# Lattice trapping range of a crack in a loaded chain

## Result

A chain of mass points lies along a crack plane. Neighbours are joined by springs $K$, each point is pulled by a loading spring $\kappa$, and brittle linear bonds $k$ hold the points ahead of the crack tip. Define

$$F(x)=2\,\operatorname{arsinh}\frac{\sqrt x}{2},\qquad s=\frac kK,\qquad r=\frac{\kappa}{K},\qquad \Lambda=F(s+r)-F(r).$$

A static crack exists exactly when

$$2\gamma\,e^{-\Lambda}<G<2\gamma\,e^{\Lambda}. \tag{1}$$

For a tall strip, $\kappa/K\to0$ at fixed $k/K$, this becomes

$$2\gamma\,e^{-L}<G<2\gamma\,e^{L},\qquad 2\sinh\frac L2=\sqrt{\frac kK}. \tag{2}$$

An equivalent form of the upper factor is

$$e^{L}=1+\frac s2+\sqrt{s+\frac{s^2}{4}} . \tag{3}$$

At $k/K=0.5$ the square root equals 0.750 and $e^L=2$. The tall strip then holds the crack static for $1\,\gamma<G<4\,\gamma$.

The limiting forms, proved below, are:

| Regime | Form |
|---|---|
| $r=0$, $s\to0$ | $e^{\pm L}=1\pm\sqrt s+s/2\pm s^{3/2}/8+\dots$ |
| $r=0$, $s\to\infty$ | $e^{L}=s+2-1/s+\dots$ |
| $s$ fixed, $r\to0$ | $\Lambda=L-\sqrt r+r/\sqrt{s(s+4)}+\dots$ |
| $s$ fixed, $r\to\infty$ | $\Lambda=s/r-s(2+s/2)/r^2+\dots$ |
| $r$ fixed, $s\to0$ | $\Lambda=s/\sqrt{r(r+4)}-\dots$ |
| $k,\kappa$ fixed, $K\to0$ | $e^{\Lambda}=1+k/\kappa-2Kk/\kappa^2+\dots$ |

## Model and conventions

Point $n$ has the displacement $u_n$ normal to the crack plane. The base below the chain is rigid, and the grip above it is held at the displacement $U>0$. The chain is infinite in both directions. All displacements are measured from the state in which every spring is relaxed.

A bond exerts the restoring force $ku$ for $0\le u<u_c$ and no force for $u>u_c$. This law is reversible: a bond whose stretch returns below $u_c$ carries force again. Bonds with $n\ge0$ are intact and bonds with $n\le-1$ are broken.

Each bond occupies the crack area $A_b$. The fracture energy per area is therefore

$$2\gamma=\frac{k u_c^2}{2A_b}. \tag{4}$$

The energy release rate $G$ is the elastic energy released per new crack area at fixed $U$, between static states whose tips differ by one bond.

The same equations describe two mirror-image chains joined by bonds of stiffness $k_b$. A bond then stretches by $2u$ and pulls each chain with the force $2k_bu$, so $k=2k_b$. Its breaking energy $\tfrac12k_b(2u_c)^2=ku_c^2$ is twice that of the single chain. The released energy doubles as well, and $G/2\gamma$ is unchanged.

## Dimensional analysis

The static problem contains $K$, $k$, $\kappa$, $u_c$ and $U$. Their dimensions are built from two independent ones, stiffness and length, which leaves three groups: $k/K$, $\kappa/K$ and $U/u_c$. The area $A_b$ divides both $G$ and $2\gamma$ and cancels from their ratio.

At a limit of static equilibrium, $U/u_c$ is fixed by the other two groups. Hence

$$\frac{G_\pm}{2\gamma}=R_\pm\!\left(\frac kK,\frac{\kappa}{K}\right).$$

The breaking stretch sets the energy scale but not the relative range. At fixed stiffnesses and bond area, $G_\pm\propto u_c^2$; at fixed stiffnesses and $u_c$, $G_\pm\propto1/A_b$. Equation (1) supplies the remaining functions, $R_\pm=e^{\pm\Lambda}$.

## Proof of the trapping range

**Energy release rate.** Moving the tip by one bond shifts the whole displacement pattern by one site. In the energy balance, one column from far ahead is replaced by one from far behind. Far ahead, $\kappa$ and $k$ act in series and store $\tfrac12\kappa kU^2/(\kappa+k)$. Far behind, $u=U$ and the column stores nothing. Thus

$$G=\frac{\kappa k\,U^2}{2A_b(\kappa+k)},\qquad
\frac{G}{2\gamma}=\frac{r}{r+s}\left(\frac{U}{u_c}\right)^2. \tag{5}$$

**Displacements.** Force balance gives

$$u_{n+1}-2u_n+u_{n-1}+r(U-u_n)-s\,u_n=0\quad(n\ge0),$$

with the term $s\,u_n$ absent for $n\le-1$. Set $P=e^{F(s+r)}$ and $Q=e^{F(r)}$. The definition of $F$ implies

$$s+r=\frac{(P-1)^2}{P},\qquad r=\frac{(Q-1)^2}{Q},\qquad P>Q>1. \tag{6}$$

The bounded solutions are

$$u_n=u_\infty+A P^{-n}\ (n\ge-1),\qquad u_n=U-BQ^{n}\ (n\le0),\qquad u_\infty=\frac{rU}{r+s}.$$

Both forms hold at $n=-1$ and $n=0$, because the balance at each of these sites involves the other. Matching there gives

$$A+B=U-u_\infty,\qquad AP+\frac BQ=U-u_\infty,$$

$$A=\frac{sU}{r+s}\,\frac{Q-1}{PQ-1}.$$

From (6), $s=(P-Q)(PQ-1)/(PQ)$. Substitution yields

$$\frac{u_0}{U}=\frac{Q-1}{P-1},\qquad
\frac{u_{-1}}{U}=\frac PQ\,\frac{Q-1}{P-1}. \tag{7}$$

Since $P>Q$, both $A$ and $B=U-u_0$ are positive. The displacement therefore decreases steadily from the broken side to the intact side. The assumed bond pattern is consistent exactly when $u_0<u_c<u_{-1}$: every other bond then satisfies its own condition too.

**Limits.** Setting $u_0=u_c$ gives the upper grip displacement, and setting $u_{-1}=u_c$ gives the lower one:

$$\frac{U_+}{u_c}=\frac{P-1}{Q-1},\qquad
\frac{U_-}{u_c}=\frac QP\,\frac{P-1}{Q-1}. \tag{8}$$

By (6), the prefactor in (5) is $r/(r+s)=P(Q-1)^2/[Q(P-1)^2]$. Insertion of (8) gives

$$\frac{G_+}{2\gamma}=\frac PQ=e^\Lambda,\qquad \frac{G_-}{2\gamma}=\frac QP=e^{-\Lambda}.$$

This proves (1). For a fixed bond pattern the elastic energy is a positive definite quadratic form about equilibrium, so the static state is stable against small displacements. As $r\to0$, $Q\to1$ and $P\to e^L$, which proves (2). The condition $4\sinh^2(L/2)=s$ gives $\cosh L=1+s/2$ and $\sinh L=\sqrt{s+s^2/4}$, whose sum is (3).

Two consequences follow. The value $G=2\gamma$ is the geometric mean of the limits. If broken bonds cannot heal, the condition on $u_{-1}$ drops out and the lower limit disappears, while the upper limit remains.

## Bond stiffness: soft and stiff bonds

Take $r=0$. Expansion of (3) at small $s$ gives

$$e^{\pm L}=1\pm\sqrt s+\frac s2\pm\frac{s^{3/2}}8+O(s^{5/2}).$$

The two limits approach $2\gamma$ from opposite sides. The relative width is

$$w=\frac{G_+-G_-}{2\gamma}=2\sinh L=\sqrt{s(s+4)}
=2\sqrt s\left(1+\frac s8+\dots\right).$$

At large $s$, use $e^L+e^{-L}=s+2$. Since $e^{-L}=1/s+O(s^{-2})$,

$$e^L=s+2-\frac1s+O(s^{-2}),\qquad
e^{-L}=\frac1s-\frac2{s^2}+O(s^{-3}).$$

The absolute limits show a further difference. Multiplication of (4) by $e^{\pm L}$, with $s=(e^{L/2}-e^{-L/2})^2$, gives

$$A_bG_+=\tfrac12Ku_c^2(e^L-1)^2,\qquad
A_bG_-=\tfrac12Ku_c^2(1-e^{-L})^2.$$

Let $k$ grow at fixed $K$ and $u_c$. The upper limit grows as $\tfrac12k^2u_c^2/K$, with the leading correction factor $1+2/s$. The lower limit saturates at $Ku_c^2/2$, with the correction factor $1-2/s$.

## Loading stiffness and strip height

Differentiation of $F$ gives $F'(x)=1/\sqrt{x(x+4)}$, and therefore

$$\Lambda=\int_r^{r+s}\frac{dx}{\sqrt{x(x+4)}}. \tag{9}$$

The integrand is positive and decreasing. The range thus widens with $s$ and narrows with $r$.

The plot below shows the two limits $G_\pm/2\gamma$ against $s=k/K$ for the tall strip, $r=0$, and for a loading stiffness $r=1$. On the logarithmic scale each pair lies symmetrically about $G=2\gamma$ and spreads apart as the bonds stiffen. The static range for $r=1$ lies inside that of the tall strip throughout.

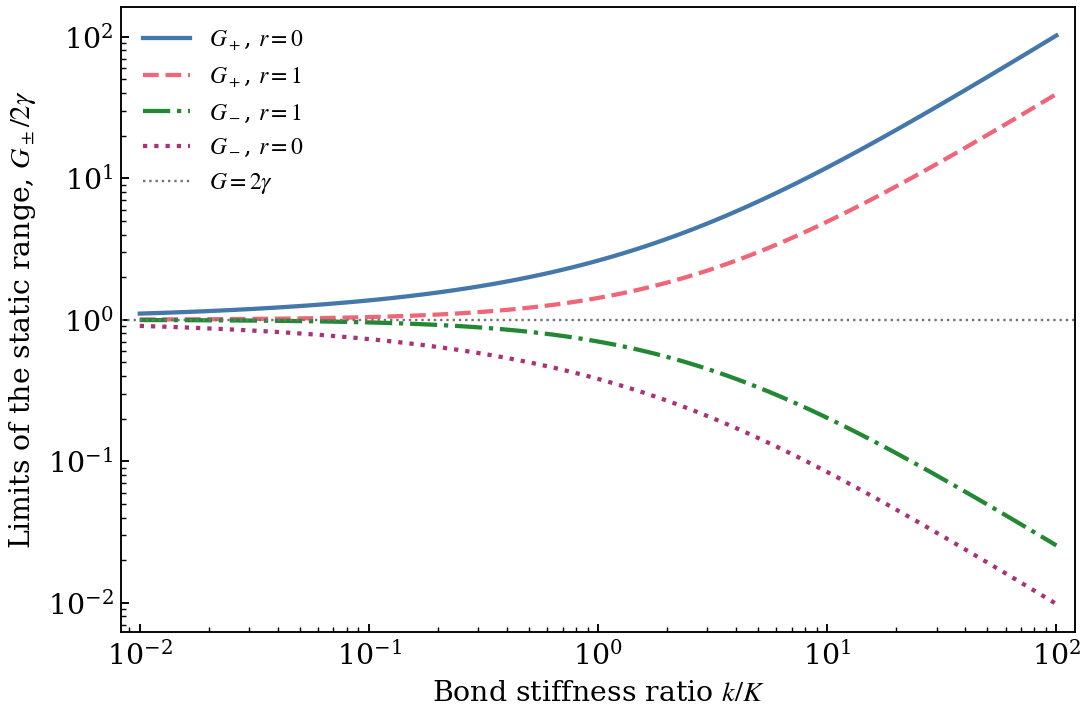

**Weak loading.** For $r\to0$ at fixed $s$, $F(r)=\sqrt r+O(r^{3/2})$ and $F(s+r)=L+r/\sqrt{s(s+4)}+O(r^2)$. Hence

$$\Lambda=L-\sqrt r+\frac r{\sqrt{s(s+4)}}+O(r^{3/2}),\qquad
e^\Lambda=e^L\left[1-\sqrt r+O(r)\right].$$

Let each loading spring consist of $N$ springs $k_v$ in series, so that $\kappa=k_v/N$. The relative correction to the upper limit is then $-\sqrt{k_v/(KN)}$, and it falls as the inverse square root of the height.

The grip displacements follow from (8) with $1/(Q-1)=1/\sqrt r-1/2+O(\sqrt r)$:

$$\frac{U_+}{u_c}=(e^L-1)\left[\frac1{\sqrt r}-\frac12+O(\sqrt r)\right],$$

$$\frac{U_-}{u_c}=(1-e^{-L})\left[\frac1{\sqrt r}+\frac12+O(\sqrt r)\right].$$

Both grow as $\sqrt N$. For vertical spacing $a$, the nominal strain $U/(Na)$ at either limit falls as $1/\sqrt N$.

**Stiff loading.** For $r\to\infty$ at fixed $s$, insert $1/\sqrt{x(x+4)}=1/x-2/x^2+\dots$ in (9):

$$\Lambda=\frac sr-\frac{s(2+s/2)}{r^2}+O(r^{-3}).$$

**Soft bonds under finite loading.** A Taylor expansion of $F(r+s)$ about $s=0$ gives

$$\Lambda=\frac{s}{\sqrt{r(r+4)}}-\frac{(r+2)s^2}{2[r(r+4)]^{3/2}}+O(s^3).$$

The square-root law in $s$ is thus replaced by a linear one when $s\to0$ at fixed $r>0$. The limits $s\to0$ and $r\to0$ have different leading forms when their order is exchanged.

## Neighbour stiffness

Let $K$ vary at fixed $k$ and $\kappa$. For $K\to\infty$, both $s$ and $r$ vanish, and $F(x)=\sqrt x+O(x^{3/2})$ gives

$$\Lambda=\frac{\sqrt{k+\kappa}-\sqrt\kappa}{\sqrt K}
+O(K^{-3/2}).$$

The trapping range closes around $2\gamma$.

For $K\to0$, both $s$ and $r$ diverge. Then $e^{F(x)}=x+2+O(1/x)$ and

$$e^\Lambda=\frac{s+r+2+\dots}{r+2+\dots}
=1+\frac k\kappa-\frac{2Kk}{\kappa^2}+O(K^2).$$

The columns decouple, and the upper limit saturates at the finite factor $1+k/\kappa$.

## Crossovers

A crossover is placed where two adjacent leading forms are equal.

- **Soft to stiff bonds, $r=0$.** The widths $2\sqrt s$ and $s$ meet at $s=4$. The width there is $4\sqrt2$, larger than either form by the factor $\sqrt2$.
- **Weak to strong loading, $r,s\ll1$.** Here $\Lambda\simeq\sqrt{s+r}-\sqrt r$. Its forms $\sqrt s$ for $r\ll s$ and $s/(2\sqrt r)$ for $r\gg s$ meet at $r=s/4$. At that point $\Lambda$ is $(\sqrt5-1)/2$ times either form.
- **Soft to stiff loading, $s\ll r$.** The forms $s/(2\sqrt r)$ and $s/r$ meet at $r=4$.
- **Coupled to decoupled columns, $k\gg K,\kappa$.** The upper factors $k/K$ and $k/\kappa$ meet at $K=\kappa$.

A second measure is the loading stiffness that halves $\Lambda$ from its tall-strip value $L$. Put $g=e^{L/2}$ and $P=gQ$ in the relation for $s$. This gives

$$Q^2-\frac{s}{g-1}Q-\frac1g=0,\qquad r_{1/2}=\frac{(Q-1)^2}{Q}, \tag{10}$$

with the positive root for $Q$. In the soft limit, $\sqrt{s+r}-\sqrt r=\sqrt s/2$ gives $r_{1/2}=\tfrac{9}{16}\,s$.

## Numbers for a tungsten-like chain

The stiffness ratio is $k/K=0.5$. The elastic constant $C_{44}=160.58$ GPa of bcc tungsten (room temperature, compiled by D. N. Blaschke) sets the scale of $K$. The chain has an assumed spacing $a=0.3$ nm and an assumed breaking stretch $u_c=0.15$ nm. The resulting energies and displacements belong to this model.

Represent a cell by a cube of side $a$ aligned with the cubic axes. A relative normal displacement $\delta$ between neighbours is a shear strain $\delta/a$. The stress $C_{44}\delta/a$ acts on the area $a^2$, so $K=C_{44}a$. With $A_b=a^2$, the model has $K=48.2$ N/m, $k=24.1$ N/m and $2\gamma=3.01$ J/m².

The finite strip has an assumed height of $N=10000$ springs with assumed stiffness $k_v=K$, hence $r=1/N$.

| Quantity | Tall-strip limit | Finite strip |
|---|---:|---:|
| Exponent, $L$ or $\Lambda$ | 0.6931 | 0.6832 |
| $G_-$ (J/m²) | 1.505 | 1.520 |
| $G_+$ (J/m²) | 6.022 | 5.962 |

In the finite strip, the grip displacement lies between $U_-=7.54$ nm and $U_+=14.9$ nm while the crack is static. The nominal strain at the upper limit is 0.498 percent. The finite height lowers $G_+$ by 0.988 percent. Equation (10) gives $r_{1/2}=0.249$, compared with 0.281 from its soft-bond form.

The expansions of the upper factor at $r=0$ compare with (3) as follows:

| $k/K$ | $e^L$ | $1+\sqrt s+s/2$ | $s+2$ |
|---:|---:|---:|---:|
| 0.01 | 1.105 | 1.105 | 2.010 |
| 0.5 | 2.000 | 1.957 | 2.500 |
| 4 | 5.828 | 5.000 | 6.000 |
| 100 | 101.99 | 61.000 | 102.00 |

At the setting's ratio, the soft-bond expansion is closer to the full factor than the stiff-bond expansion.